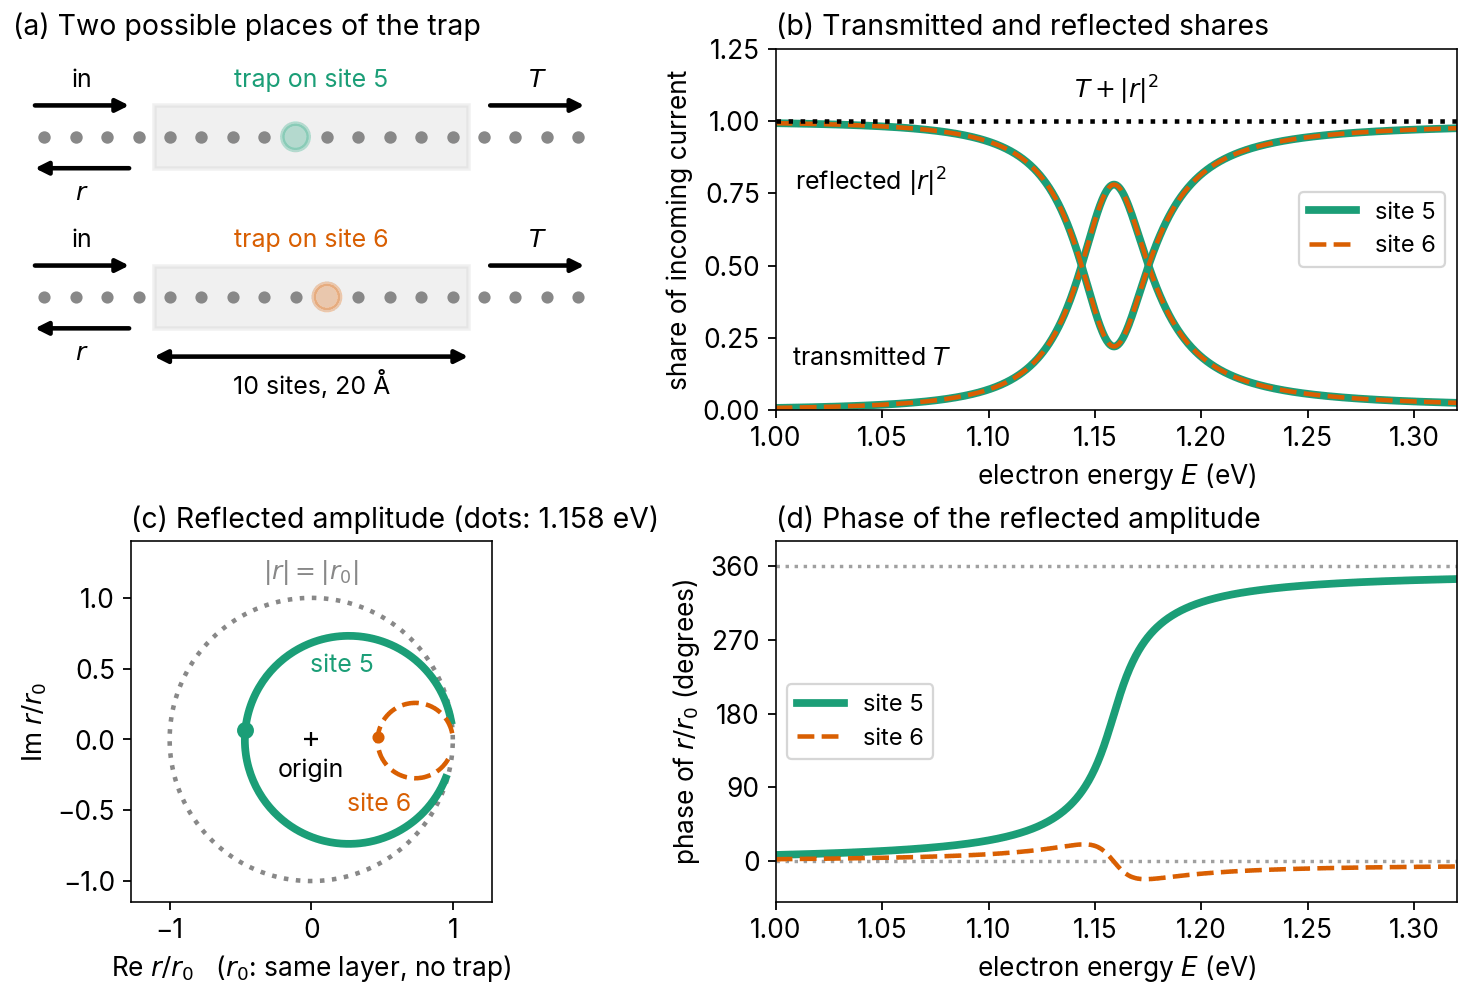

# Where is the trap?

**The claim:** "Measure the transmitted and reflected current at every energy, and you know which lead the trap is closer to."

## What the currents leave open

Panel (b) limits this claim. It shows a one-dimensional tight-binding model of electrons tunnelling through a thin insulating layer, with the trap on site 5 or site 6. Each orange dashed curve lies on a green one across the whole window. The two layers are mirror images, and transmission is the same from either side. Without loss, the reflected share must then agree too.

The reflected amplitude $r$ holds the missing information. Panel (c) divides it by $r_0$, the amplitude from the same layer without a trap. Near the resonance, half the diameter of each loop is close to the fraction of trapped electrons that escape to the left, back towards the source. The orange loop spans about 0.47 to 1.0 on the real axis, so that fraction is $(1.0-0.47)/2\approx0.27$. Read the green loop the same way and you find the lead that its trap favours.

## A measurement that decides

Let the reflected wave interfere with a reference wave, and follow its phase from 1.10 to 1.22 eV. Take $r_0$ from a trap-free layer or a calculation.

- **Sample through the resonance.** Phases are known only up to whole turns, so the two ends of the scan could leave the cases hard to separate. Steps of 10 meV keep each phase change below 90°, enough to follow the green curve in panel (d) without losing a turn.
- **Decide by the path.** Only one loop in panel (c) encloses the origin. A phase that keeps climbing means site 5; one that rises slightly, dips below zero and returns means site 6.
- **Swap the leads.** Sending electrons in from the right must exchange the two results.

The wave must stay coherent: the model leaves out capture with phonons, which could blur the interference.

A run of the calculation behind this took 0.13 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
